# Wrong screening or spread-out charge?

An extra electron at a defect is often calculated in a periodically repeated cell, with a uniform background to neutralize it. To correct the energy for the repetition, one subtracts the potential of a compact model charge in a medium of dielectric constant $\varepsilon$. Far from the defect, the difference should be flat. The figure shows idealized Gaussian charges in a cubic cell of side $L=1.428$ nm, with potentials and charges averaged over planes at distance $z$ from the defect.

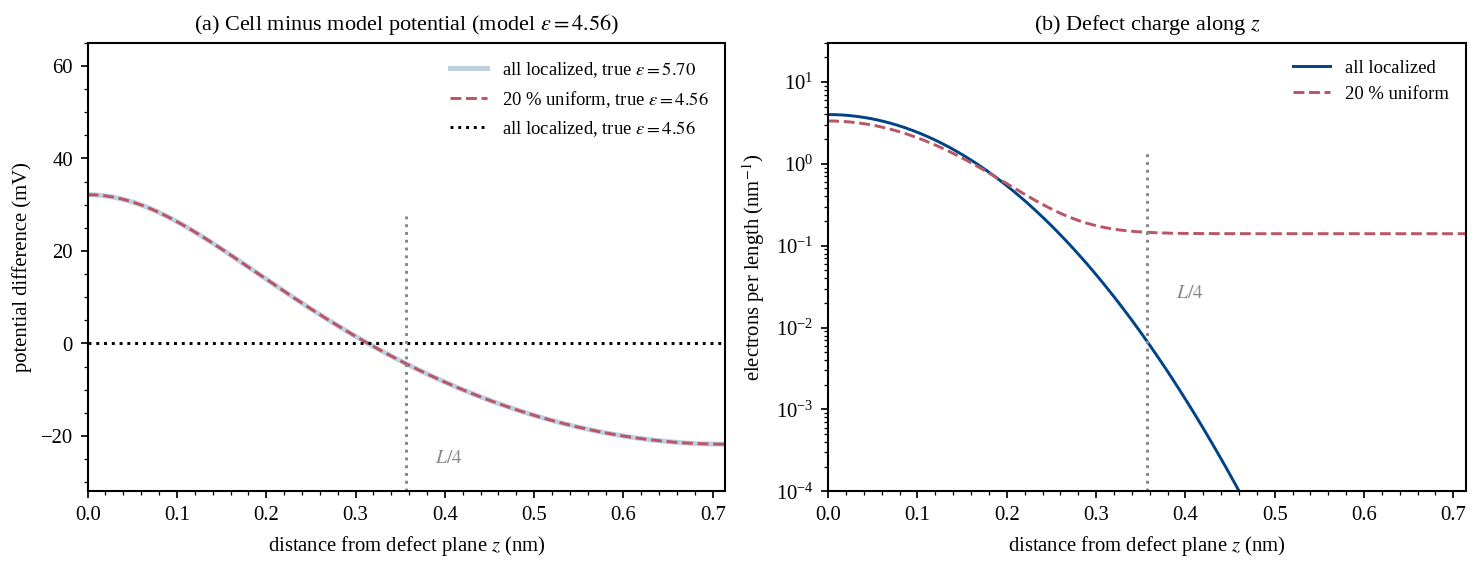

In panel (a), follow the coloured curves from the $L/4$ line to the right edge, the midplane between periodic images. They keep falling, so something is wrong. Over this stretch the model potential itself changes by 87 mV in magnitude. Divide the fall you read by this number: the result, $f$, is the fraction of the model's potential variation that is missing from the cell.

Two explanations give the same $f$. The true $\varepsilon$ may be larger than the model's, or a fraction $f$ of the electron may be spread uniformly, where the background cancels it. With linear, isotropic screening, the cell potential depends on these only through $(1-f_{\rm u})/\varepsilon$, where $f_{\rm u}$ is the uniform fraction. Here

$$\frac{1}{5.70}=\frac{1-0.20}{4.56}=0.175.$$

Adjusting the model's $\varepsilon$ until the difference is flat therefore decides nothing: both cells would select 5.70.

A deciding calculation must separate the numerator from the denominator.

**1. Count the distant charge.** Spreading predicts a shelf of height $f/L$ in the defect density. Read the dashed shelf in panel (b), multiply by $L$, and compare with the fraction found from panel (a). The place of the comparison matters: near $z=0$ the two densities differ by less than a fifth, and near 0.19 nm they cross. Beyond $L/4$ they separate by more than a factor of ten. Integrate there, on both sides of the defect. This region is half the cell, so spreading puts about 0.10 electron in it; the localized Gaussian leaves less than 0.001. A density integral accurate to 0.01 electron is enough.

**2. Calculate the screening independently.** Find $\varepsilon$ for the defect-free crystal at the same level of theory, with the ions treated as in the defect cell: fixed in both or relaxed in both. A value near 5.70 supports the first explanation, and one near 4.56 the second.

The two results also check each other. If both causes act, the distant charge gives $f_{\rm u}$, and the independent constant should be $5.70\,(1-f_{\rm u})$. A uniform fraction of 0.10, for example, requires $\varepsilon=5.13$. If the pair misses this relation, the cell contains something that neither explanation includes.